## A wrong attempt: $I=|W|$ for triplet O₂

**Lecturer:** The attempt we are about to examine is wrong, so we fix the conventions first. In density-functional tight binding (DFTB), shell $l$ of atom $A$ carries the Mulliken spin population $m_{Al}=n_{Al\uparrow}-n_{Al\downarrow}$, and

$$E_{\rm spin}=\frac12\sum_A\sum_{l,l'}W_{All'}\,m_{Al}\,m_{Al'},\qquad W_{ll'}=\frac12\left(\frac{\partial\varepsilon_{l\uparrow}}{\partial n_{l'\uparrow}}-\frac{\partial\varepsilon_{l\uparrow}}{\partial n_{l'\downarrow}}\right).\tag{1}$$

The derivatives of the levels $\varepsilon$ are taken in the unpolarised atom. We keep one shell, with $W<0$, and define the Stoner parameter $I$ by the exchange splitting, $\varepsilon_\downarrow-\varepsilon_\uparrow=Im$.

**Student:** My model of O₂ uses an assumed 2p constant $W$ = −0.75 eV. Two electrons occupy the two antibonding $\pi^*$ orbitals; all other orbitals are frozen and unpolarised. A perturbation that keeps the atoms equivalent separates the two $\pi^*$ levels by an assumed $\delta$ = 0.5 eV; the free molecule has $\delta=0$.

The closed shell, C, has both electrons in the lower orbital. The triplet, T, has one spin-up electron in each. Each orbital has half its population on either atom, so going from C to T costs $\delta$, leaves the charges unchanged and gives $m=1$ per atom. My wrong attempt runs:

1. Turning $dm/2$ electrons from down to up changes the energy by $-Im\,dm/2$, so the spin energy per atom is $-Im^2/4$.
2. $W$ is the exchange constant of the shell, so $I=|W|$.
3. The triplet's exchange splitting is then 0.750 eV, and the spin energy of both atoms is $-|W|/2$ = −0.375 eV.
4. Hence $E_T-E_C=\delta-|W|/2$ = 0.125 eV, and the closed shell lies lower (**wrong**).

## The symptom

**Lecturer:** Put your populations straight into (1). Two atoms with $m=1$ give $E_{\rm spin}=W$ = −0.750 eV, twice your value for the same state.

**Student:** The two expressions could have different zeros of energy.

**Lecturer:** Both vanish at $m=0$. The levels disagree too. Differentiating (1) with respect to the density matrix adds $\pm\tfrac12S_{\mu\nu}W(m_A+m_B)$ to the Hamiltonian element between orbital $\mu$ on atom $A$ and orbital $\nu$ on atom $B$. Here $S$ is the overlap matrix, and the upper sign belongs to spin up. With equal moments the $\pi$ block becomes $H\pm WmS$, so each of its eigenvalues moves by $\pm Wm$. The triplet's splitting is 1.50 eV, again twice yours.

## The faulty line

**Lecturer:** Line 2 fails; the other lines follow from it and from the definition of $I$.

**Student:** But $W$ already contains both spins and a factor $\tfrac12$. Why should another factor appear?

**Lecturer:** Both derivatives in (1) act on the spin-up level. At fixed charge, $dn_\uparrow=dm/2$ and $dn_\downarrow=-dm/2$, so that $\tfrac12$ makes $W=\partial\varepsilon_\uparrow/\partial m$. Thus $W$ is the slope of one level, while $I$ is the slope of the gap between two levels that move in opposite directions.

## The mended derivation

**Lecturer:** Write the atom's energy as $E=E_0(n)+\tfrac12Wm^2$, with $n=n_\uparrow+n_\downarrow$. Janak's theorem, $\varepsilon_\sigma=\partial E/\partial n_\sigma$, gives

$$\varepsilon_\uparrow=E_0'+Wm,\qquad\varepsilon_\downarrow=E_0'-Wm.$$

The two derivatives in (1) are $E_0''+W$ and $E_0''-W$, whose half difference returns $W$. The splitting is $2|W|m$, so

$$\boxed{I=2|W|}$$

and your line 1 becomes $-Im^2/4=\tfrac12Wm^2$, in agreement with (1).

**Student:** Yet the DFTB Stoner criterion reads $|W|N>1$, and Stoner's reads $IN>1$. Doesn't that force $I=|W|$?

**Lecturer:** The two densities of states differ. Take rigid bands with a constant density $N_\sigma$ per spin and atom near the Fermi level, so that $N_{\rm tot}=2N_\sigma$. Moving $m/2$ electrons from down to up raises their band energy by $m/(2N_\sigma)$ each on average. Therefore

$$E(m)-E(0)=\frac{m^2}{4N_\sigma}-\frac{|W|m^2}{2}=\frac{m^2}{2}\left(\frac1{N_{\rm tot}}-|W|\right).$$

The unpolarised state is unstable to ferromagnetism when

$$|W|\,N_{\rm tot}(E_F)=I\,N_\sigma(E_F)>1.$$

Using $I=|W|$ with $N_\sigma$ would demand twice the density of states.

**Student:** My molecule has discrete levels, so I need a different criterion.

**Lecturer:** Move a fraction $x$ of an electron from the lower spin-down level to the upper spin-up level. Each atom then has $m=x$, and

$$E(x)-E_C=\delta x-|W|x^2.$$

This function is concave, so its minimum on $0\le x\le1$ lies at an end point. Since $E_T-E_C=\delta-|W|$, the triplet is the model's ground state when $\delta<|W|=I/2$.

## The size of the error

**Student:** With the assumed $W$ and $\delta$, the model then gives:

| Quantity (eV) | Wrong: $I=\lvert W\rvert$ | Mended: $I=2\lvert W\rvert$ |
|---|---|---|
| Exchange splitting of the triplet | 0.750 | 1.50 |
| Spin energy of the triplet | −0.375 | −0.750 |
| Value of $\delta$ at which T and C cross | 0.375 | 0.750 |
| $E_T-E_C$ | 0.125 | −0.250 |

**Lecturer:** The slip halves the first three entries. It places the triplet too high by $|W|/2$ = 0.375 eV, independently of $\delta$, so the free molecule loses half of its triplet stabilisation. For $|W|/2<\delta<|W|$, which includes your value, it reverses the order of the states and predicts a closed shell where the model has a triplet.

The level separation $\delta$ runs along the horizontal axis of the plot, which shows $E_T-E_C$ for both choices of $I$ at fixed $W$ = −0.75 eV; the triplet lies lower wherever a line is below zero. The two lines are parallel, but the wrong one crosses zero at $\delta$ = 0.375 eV and the mended one only at 0.750 eV. Between these marks they have opposite signs and so predict different ground states.

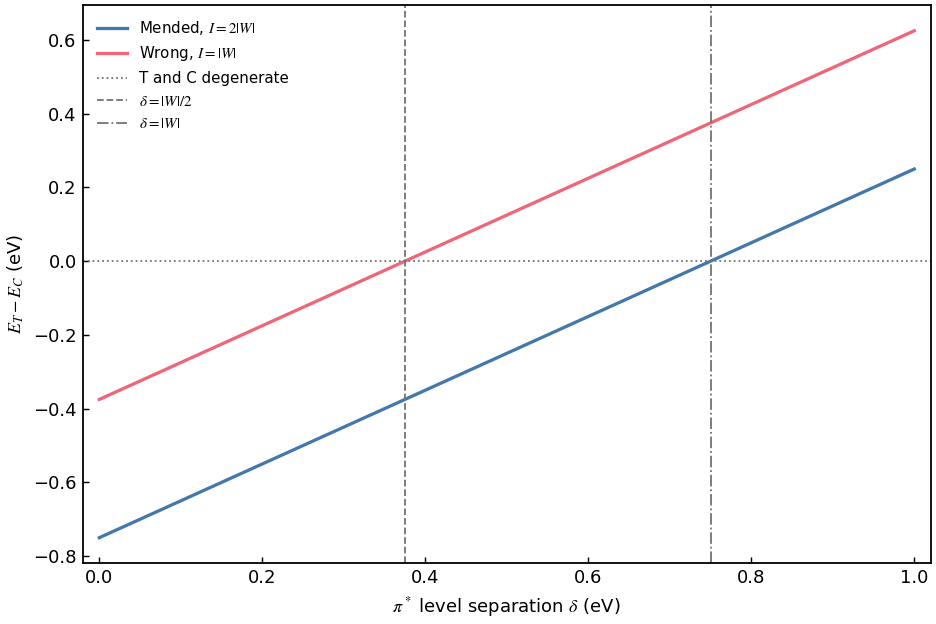

